\textbf{Student.} I can reproduce the tension $Mb(1/d_0-1/d)$ from grain growth, but I distrust the constant $b$. Growth puts the boundaries under tension. Why should their excess volume stay the same?

\textbf{Lecturer.} That is an assumption, so let us find where it enters. Take square columnar grains whose side grows from $d_0$ to $d$, with boundaries perpendicular to the film. A rigid substrate fixes the mean in-plane strain, and the top surface is free. We take the stress $\sigma$ to be uniform, equal-biaxial and positive in tension. Strains are small, the temperature is constant, and the grains are linearly elastic with a fixed biaxial modulus $M$. There is no plastic flow, and each atomic layer parallel to the substrate keeps its atoms.

An excess volume per unit area is a length: the width $w$ that a boundary adds to a perfect crystal of the same atoms under the same stress. A line parallel to a side of the squares crosses $1/d$ boundaries per unit length. Relative to the unstressed perfect crystal, the mean strain along it is
\begin{equation}
\varepsilon=\frac{\sigma}{M}+\frac{w}{d}.
\label{eq:strain}
\end{equation}

\textbf{Student.} Square columns have a boundary area $2/d$ per unit volume. Haven't you lost a factor of two?

\textbf{Lecturer.} There are two families of boundaries, and each widens the film along its own normal. The excess volume fraction $2w/d$ therefore supplies $w/d$ to each in-plane direction. The substrate keeps the strain \eqref{eq:strain} at its initial value, so, with the subscript $0$ for the initial state,
\begin{equation}
\frac{\sigma}{M}+\frac{w}{d}=\frac{\sigma_0}{M}+\frac{w_0}{d_0}.
\label{eq:constraint}
\end{equation}
Here the assumption enters. If we put $w=w_0=b$, a positive constant, the added stress $\Delta\sigma=\sigma-\sigma_0$ becomes
\begin{equation}
\Delta\sigma_b=Mb\left(\frac{1}{d_0}-\frac{1}{d}\right).
\label{eq:basic}
\end{equation}
With $w$ independent of stress, the boundaries add no compliance, and the grains take up all the width that growth removes.

\textbf{Student.} Then drop it and let the boundaries stretch.

\textbf{Lecturer.} We replace it by a linear law,
\begin{equation}
w(\sigma)=b+s\sigma .
\label{eq:law}
\end{equation}
Now $b$ is the excess width at zero stress, and $s$ is the excess compliance of a boundary under equal-biaxial loading, taken constant and positive. Insert this on both sides of Eq.~\eqref{eq:constraint} and write $\sigma=\sigma_0+\Delta\sigma$:
\begin{equation}
\left(\frac{1}{M}+\frac{s}{d}\right)\Delta\sigma
=(b+s\sigma_0)\left(\frac{1}{d_0}-\frac{1}{d}\right).
\end{equation}
Define $\ell=Ms$, the length of crystal that stretches as much as one boundary does under the same stress. Then
\begin{equation}
\Delta\sigma=\Delta\sigma_b\,\frac{1+s\sigma_0/b}{1+\ell/d}.
\label{eq:full}
\end{equation}
The relative correction $\delta=\Delta\sigma/\Delta\sigma_b-1$ is
\begin{equation}
\delta=\frac{\delta_1}{1+\ell/d},
\qquad
\delta_1=\frac{s\sigma_0}{b}-\frac{\ell}{d}.
\label{eq:first}
\end{equation}
The first correction, linear in $s$, is $\delta_1$, and it overstates the magnitude of $\delta$ by the factor $1+\ell/d$. For a film that starts free of stress, $\delta_1=-\ell/d$, so the tension is lowered.

\textbf{Student.} That contains the final grain size and not the initial one. But part of the stress was built up while the grains were small and the film was softer. With $\rho=1/d$, Eqs.~\eqref{eq:strain} and \eqref{eq:law} give the film a modulus $M/(1+\ell\rho)$. I would multiply each increment of shrinkage by that modulus and add up:
\begin{equation}
\int_{1/d}^{1/d_0}\frac{Mb}{1+\ell\rho}\,\mathrm{d}\rho
=\frac{b}{s}\ln\frac{1+\ell/d_0}{1+\ell/d}.
\label{eq:trial}
\end{equation}
This disagrees with your result.

\textbf{Lecturer.} Your modulus is right, but your shrinkage is incomplete. A boundary that disappears under stress gives up its whole width, $b+s\sigma$, and you counted $b$. Differentiating Eq.~\eqref{eq:strain} at fixed $\varepsilon$ gives
\begin{equation}
\frac{\mathrm{d}\sigma}{\mathrm{d}\rho}=-\frac{M(b+s\sigma)}{1+\ell\rho}.
\label{eq:rate}
\end{equation}
It follows that $(b+s\sigma)(1+\ell\rho)$ stays constant during growth, and equating its initial and final values returns Eq.~\eqref{eq:full}. The stretch stored in a vanishing boundary is handed on to the grains and the surviving boundaries. The final stress is thus fixed by the initial state and the final grain size, whatever the course of growth.

\textbf{Student.} How large is the correction for electroplated copper growing from 50 nm to 500 nm grains?

\textbf{Lecturer.} We model that film with an assumed $(111)$ texture, unchanged by growth. In the cubic axes, an equal-biaxial stress in the $(111)$ plane has diagonal components $2\sigma/3$ and off-diagonal components $-\sigma/3$. The strain tensor then has diagonal components $2\sigma/[3(C_{11}+2C_{12})]$ and off-diagonal components $-\sigma/(6C_{44})$. A unit vector $\mathbf{t}$ in the plane obeys $t_1+t_2+t_3=0$, so $\sum_{i\ne j}t_it_j=-1$. The strain along it is $\sigma/M$, with
\begin{equation}
\frac{1}{M}=\frac{2}{3(C_{11}+2C_{12})}+\frac{1}{6C_{44}}.
\end{equation}
This is independent of $\mathbf{t}$, so grains rotated about the film normal share one modulus. The compiled room-temperature values listed by Blaschke, $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa, give $M$ = 261 GPa.

For the boundaries we assume $b$ = 0.05 nm and $s$ = 0.01 nm/GPa, so the stresses that follow belong to this model. Let the film start free of stress. Equation~\eqref{eq:basic} gives 235.3 MPa. The length $\ell$ is 2.61 nm, and the first correction is a reduction by 0.523\,\%. Equation~\eqref{eq:full} gives 234.1 MPa, lower by 1.22 MPa, or 0.520\,\%. Your integral \eqref{eq:trial} would have given 228.8 MPa, a reduction by 2.78\,\%.

\textbf{Student.} Yet at the final stress each boundary is wider by $s\sigma/b$ = 4.68\,\%. How can the stress change so much less than the width?

\textbf{Lecturer.} Subtract Eq.~\eqref{eq:basic} from the added stress given by Eqs.~\eqref{eq:constraint} and \eqref{eq:law}:
\begin{equation}
\Delta\sigma-\Delta\sigma_b=\ell\left(\frac{\sigma_0}{d_0}-\frac{\sigma}{d}\right).
\label{eq:difference}
\end{equation}
For $\sigma_0=0$ this becomes
\begin{equation}
\delta=-\frac{s\sigma}{b}\,\frac{d_0}{d-d_0}.
\end{equation}
The tension comes from the boundaries that vanish, and the relief comes from those that survive. Along a line in our film, one survives for every nine that vanish, so the relative change in stress is one ninth of the relative change in width.

\textbf{Student.} Then the relief could be larger partway through growth, when more boundaries are left.

\textbf{Lecturer.} It is. To first order in $s$, the stress deficit of the initially unstressed film is
\begin{equation}
\Delta\sigma_b-\Delta\sigma\simeq Mb\ell\,\rho\left(\frac{1}{d_0}-\rho\right).
\end{equation}
This parabola in $\rho$ peaks at $d=2d_0$, with the value $Mb\ell/(4d_0^2)$. In our model the first-order deficit reaches 3.42 MPa at a grain size of 100 nm and falls thereafter.

\textbf{Student.} You also chose the value of $s$ and the stress-free start. How much hangs on those choices?

\textbf{Lecturer.} For the stress-free start, $\delta=-\ell/(d+\ell)$, which is independent of $b$. A reduction by one tenth requires $\ell=d/9$. At our final grain size that means $s$ = 0.212 nm/GPa, which is 21 times the assumed value.

An initial stress can reverse the sign. By Eq.~\eqref{eq:difference}, stretch stored in the initial boundaries adds tension, while stretch left in the final boundaries removes it. Equation~\eqref{eq:first} shows that the two cancel at
\begin{equation}
\sigma_0=\frac{Mb}{d},
\end{equation}
whatever the value of $s$. Here that stress is 26.1 MPa. For an assumed initial tension of 100 MPa, growth adds 238.8 MPa, which is 1.47\,\% more than Eq.~\eqref{eq:basic} predicts. Fixing the excess width at its zero-stress value $b$ therefore overestimates the added tension when $\sigma_0<Mb/d$ and underestimates it when $\sigma_0>Mb/d$.

The relative correction $\delta$ of Eq.~\eqref{eq:first} is plotted against the final grain size for a stress-free start and for initial tensions of 50 and 100 MPa, with $M$ = 261 GPa, $b$ = 0.05 nm and $s$ = 0.01 nm/GPa held fixed. For the stress-free start it stays negative and fades as the grains grow. With an initial tension it changes sign at $d=Mb/\sigma_0$, which is 131 nm for 100 MPa, and approaches $s\sigma_0/b$ for large grains.

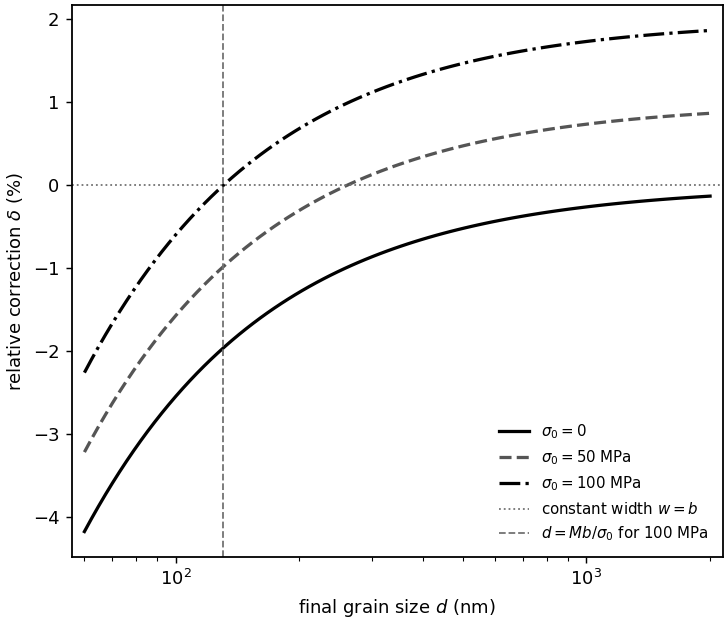

